# Solution key: placement variance under density multiplication

## Question

PS-b-PDMS (polystyrene-block-polydimethylsiloxane) forms parallel lines in a trench. In the model, the line at each wall is a fixed guide, and the distance between the two guides holds $n$ successive line spacings. The $n-1$ lines between the guides are free to move sideways. Each spacing acts as a spring of stiffness $k_s$ per coherent segment, the length of line over which the sideways displacement is taken as uniform.

(a) Show by integrating out the other lines that line $j$ has the thermal placement variance

$$\langle u_j^2\rangle=\frac{kT}{k_s}\,\frac{j(n-j)}{n},\qquad 1\le j\le n-1 .$$

(b) Obtain the same result from the normal modes.

(c) Find the largest variance and evaluate the result for a trench holding eight periods.

(d) State what each route assumes.

## Conventions and energy (3 marks)

The lines are numbered $0,1,\dots,n$ from one wall to the other, with $n\ge 2$. Line $j$ sits at $x_j$, and the guides are at $x_0=0$ and $x_n=W$. The relaxed length of every spring is $L_0$. With the stretched period $p=W/n$, the displacement is $u_j=x_j-jp$, so that $u_0=u_n=0$. The symbol $k$ is the Boltzmann constant and $T$ the absolute temperature.

The energy of one coherent segment is

$$E=\frac{k_s}{2}\sum_{i=1}^{n}(x_i-x_{i-1}-L_0)^2
=\frac{k_s}{2}\sum_{i=1}^{n}\bigl[(p-L_0)+(u_i-u_{i-1})\bigr]^2 .$$

The cross term is proportional to $\sum_i(u_i-u_{i-1})=u_n-u_0=0$. Hence

$$E=\frac{k_s}{2}\,n(p-L_0)^2+\frac{k_s}{2}\sum_{i=1}^{n}(u_i-u_{i-1})^2 .$$

The first term does not depend on the displacements and cancels on normalisation. A misfit between $W$ and $nL_0$ therefore leaves the variance unchanged in this model. The energy is even in the set of displacements, so $\langle u_j\rangle=0$ and the variance is $\langle u_j^2\rangle$.

## (a) First derivation: integrating out the other lines (7 marks)

Write $\sigma^2=kT/k_s$. The Boltzmann weight is a product with one factor per spring:

$$e^{-E/kT}\propto\prod_{i=1}^{n}\exp\!\left[-\frac{(u_i-u_{i-1})^2}{2\sigma^2}\right].$$

**Step 1: one integration.** Define the normal density of variance $r\sigma^2$,

$$g_r(u)=\frac{1}{\sqrt{2\pi r\sigma^2}}\,e^{-u^2/(2r\sigma^2)} .$$

Each spring factor is proportional to $g_1(u_i-u_{i-1})$. Completing the square gives

$$\frac{v^2}{r}+(u-v)^2=\frac{r+1}{r}\left(v-\frac{ru}{r+1}\right)^2+\frac{u^2}{r+1}.$$

The Gaussian integral over $v$ contributes $\sqrt{2\pi\sigma^2 r/(r+1)}$, and therefore

$$\int_{-\infty}^{\infty}g_r(v)\,g_1(u-v)\,dv
=\frac{1}{2\pi\sigma^2\sqrt r}\sqrt{\frac{2\pi\sigma^2 r}{r+1}}\;e^{-u^2/[2(r+1)\sigma^2]}
=g_{r+1}(u).$$

Each line integrated out adds one $\sigma^2$ to the variance.

**Step 2: the two sides.** Hold $u_j=u$ fixed. The springs $1,\dots,j$ then involve only lines on the left of $j$, and the springs $j+1,\dots,n$ only lines on the right. The integral over all other lines splits into two factors.

On the left, the chain starts from $u_0=0$ with $g_1(u_1)$. Integrating over $u_1,\dots,u_{j-1}$ applies Step 1 $j-1$ times and gives $g_j(u)$. On the right, the same procedure starts from $u_n=0$ and gives $g_{n-j}(u)$.

**Step 3: the product.** The probability density of $u_j$ is

$$P(u)\propto g_j(u)\,g_{n-j}(u)\propto\exp\!\left[-\frac{u^2}{2\sigma^2}\left(\frac1j+\frac1{n-j}\right)\right].$$

This is a normal density whose inverse variance is the bracket divided by $\sigma^2$. Since $\frac1j+\frac1{n-j}=\frac{n}{j(n-j)}$,

$$\boxed{\langle u_j^2\rangle=\frac{kT}{k_s}\,\frac{j(n-j)}{n}}$$

## (b) Second derivation: normal modes and equipartition (8 marks)

**Step 1: the modes.** Apart from its constant, the energy is $E=\tfrac{k_s}{2}\,u^{\mathsf T}Ku$, where

$$(Ku)_j=2u_j-u_{j-1}-u_{j+1},\qquad u_0=u_n=0 .$$

Try $e^{(m)}_j=\sqrt{2/n}\,\sin(\pi mj/n)$ with $m=1,\dots,n-1$. These vectors vanish at both guides. The identity $\sin(a+b)+\sin(a-b)=2\sin a\cos b$ gives

$$Ke^{(m)}=\lambda_m e^{(m)},\qquad \lambda_m=2-2\cos\frac{\pi m}{n}=4\sin^2\frac{\pi m}{2n}.$$

The $n-1$ eigenvalues are positive and distinct, because $\pi m/2n$ lies between $0$ and $\pi/2$, where the sine increases. Since $K$ is symmetric, the eigenvectors are orthogonal and form a complete set.

Their norm follows from the sum of the $n$-th roots of unity. For an integer $q$ that is not a multiple of $n$,

$$\sum_{l=1}^{n-1}\cos\frac{2\pi ql}{n}=-1. \tag{1}$$

Hence $\sum_j\sin^2(\pi mj/n)=\tfrac12[(n-1)+1]=n/2$, and each $e^{(m)}$ has unit length.

**Step 2: equipartition.** Put $u_j=\sum_m a_m e^{(m)}_j$. The energy becomes $\tfrac{k_s}{2}\sum_m\lambda_m a_m^2$, so the amplitudes are independent, with $\langle a_m^2\rangle=kT/(k_s\lambda_m)$. Writing $V_j=\langle u_j^2\rangle$,

$$V_j=\frac{kT}{k_s}\,\frac{1}{2n}\sum_{m=1}^{n-1}\frac{\sin^2(\pi mj/n)}{\sin^2(\pi m/2n)}
=\frac{kT}{k_s}\,\frac{1}{4n}\sum_{m=1}^{n-1}\frac{1-\cos(2\pi mj/n)}{\sin^2(\pi m/2n)} .\tag{2}$$

**Step 3: the sum.** Take the second difference of (2) in $j$. The cosine obeys

$$\cos\theta(j+1)+\cos\theta(j-1)-2\cos\theta j=-4\sin^2\frac{\theta}{2}\,\cos\theta j,\qquad \theta=\frac{2\pi m}{n}.$$

In addition,

$$\frac{\sin^2(\pi m/n)}{\sin^2(\pi m/2n)}=4\cos^2\frac{\pi m}{2n}=2\left(1+\cos\frac{\pi m}{n}\right).$$

Together these give, for $1\le j\le n-1$,

$$V_{j+1}+V_{j-1}-2V_j=\frac{kT}{k_s}\,\frac2n\sum_{m=1}^{n-1}\left(1+\cos\frac{\pi m}{n}\right)\cos\frac{2\pi mj}{n}.$$

By (1), the term with the 1 sums to $-1$. In the other term, replacing $m$ by $n-m$ reverses the sign of $\cos(\pi m/n)$ and leaves $\cos(2\pi mj/n)$ unchanged, so its sum is zero. Therefore

$$V_{j+1}+V_{j-1}-2V_j=-\frac{2}{n}\,\frac{kT}{k_s},\qquad V_0=V_n=0 .$$

**Step 4: the solution.** The function $\frac{kT}{k_s}\frac{j(n-j)}{n}$ has this second difference and vanishes at both ends. The difference of two solutions has zero second difference, so it is linear in $j$; as it vanishes at $j=0$ and $j=n$, it is zero throughout. Hence

$$\boxed{V_j=\frac{kT}{k_s}\,\frac{j(n-j)}{n}}$$

## (c) Largest variance and the eight-period trench (4 marks)

Completing the square in $j$,

$$\frac{j(n-j)}{n}=\frac n4-\frac{(j-n/2)^2}{n}.$$

For even $n$ the variance is largest at the middle line $j=n/2$, where it equals $n\,kT/(4k_s)$. For odd $n$ the two lines nearest the middle share the largest value, $(n^2-1)\,kT/(4n\,k_s)$.

For the trench, $n=8$, with seven free lines. The temperature is given as 450 K, and the stiffness is an assumed model parameter, $k_s=$ 0.05 N/m per coherent segment. The unit of variance is then $kT/k_s=$ 0.124 nm². The results below belong to this model.

| Lines $j$ | $j(8-j)/8$ | Variance (nm²) | Standard deviation (nm) |
|---|---|---|---|
| 1 and 7 | 7/8 | 0.109 | 0.330 |
| 2 and 6 | 3/2 | 0.186 | 0.432 |
| 3 and 5 | 15/8 | 0.233 | 0.483 |
| 4 | 2 | 0.249 | 0.499 |

**Effect of the second guide.** Suppose line $n$ is released and displacements are measured from $jL_0$. In derivation (a), the integrals over all lines to the right of $j$ then give a constant, and $P(u)=g_j(u)$ has variance $j\,kT/k_s$. The second guide thus multiplies the variance by $(n-j)/n$. For line 4 of the eight-period trench this factor is $1/2$: the standard deviation falls from 0.705 nm to 0.499 nm.

How does the second guide change the placement variance across the trench? The plot shows the variance against $j$ with line 8 fixed and with it released, for $n=8$, $T=$ 450 K and $k_s=$ 0.05 N/m; the lines themselves sit at the integer values of $j$. The released chain rises in a straight line away from the first guide, whereas the second guide bends the variance into a parabola that peaks at line 4 and returns to zero at line 8.

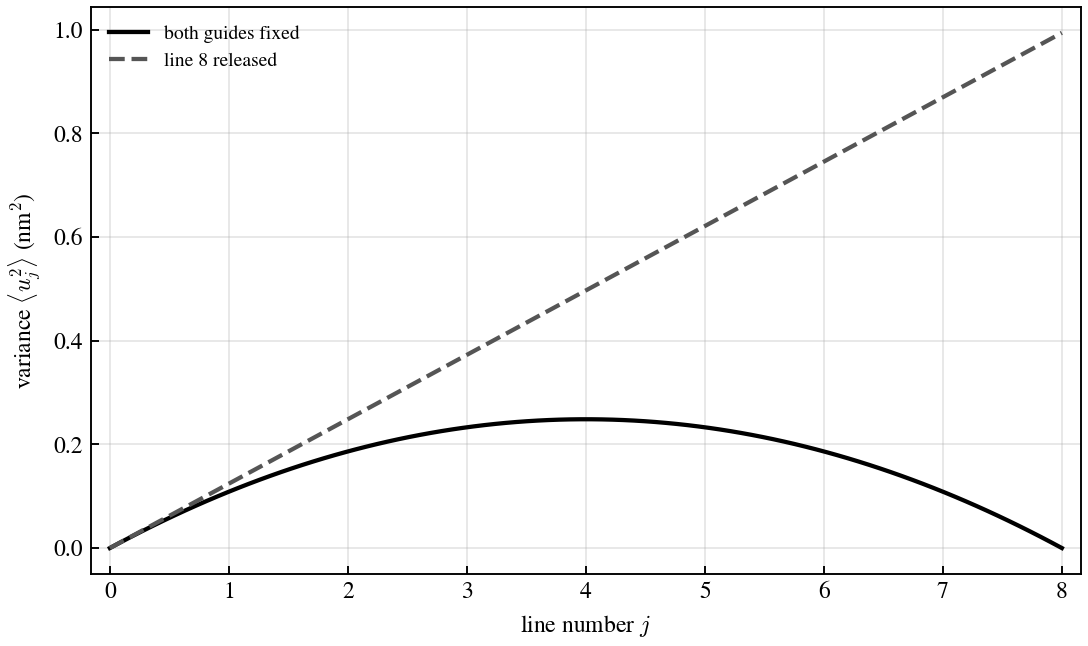

## (d) What each route assumes (4 marks)

**Both routes** use the following premises:

- The lines are in classical thermal equilibrium at temperature $T$.
- The guides do not move.
- The energy is quadratic in the displacements, which range over the whole real axis.
- Springs join neighbouring lines, and all have the same $k_s$.
- Each coherent segment moves rigidly and is uncoupled from the next segment along the line.

**Route (a)** rests on the chain structure. Fixing line $j$ must separate the left side from the right side. A spring joining free lines $j-1$ and $j+1$ would depend on both sides and prevent this separation.

Equal stiffness enters (a) when the cross term in the energy is removed and again when the variances are added. For unequal stiffnesses $\kappa_i$, let $u_j$ be measured from the equilibrium position of line $j$, so that the energy has no term linear in the displacements. Convolution of normal densities still adds their variances. With $A=\sum_{i\le j}kT/\kappa_i$ and $B=\sum_{i>j}kT/\kappa_i$, the same argument gives

$$\langle u_j^2\rangle=\frac{AB}{A+B}.$$

Setting every $\kappa_i=k_s$ gives $A=j\sigma^2$ and $B=(n-j)\sigma^2$, which restores the boxed result.

**Route (b)** rests on diagonalising the quadratic energy and on the equipartition theorem for each mode. Equal stiffness enters at the start, because it makes the sine vectors eigenvectors of $K$. The separation into left and right sides is not used. For any other positive definite symmetric $K$, with displacements measured from equilibrium, equipartition still gives $\langle u_j^2\rangle=(kT/k_s)(K^{-1})_{jj}$, with the modes and eigenvalues of that matrix in place of the sines.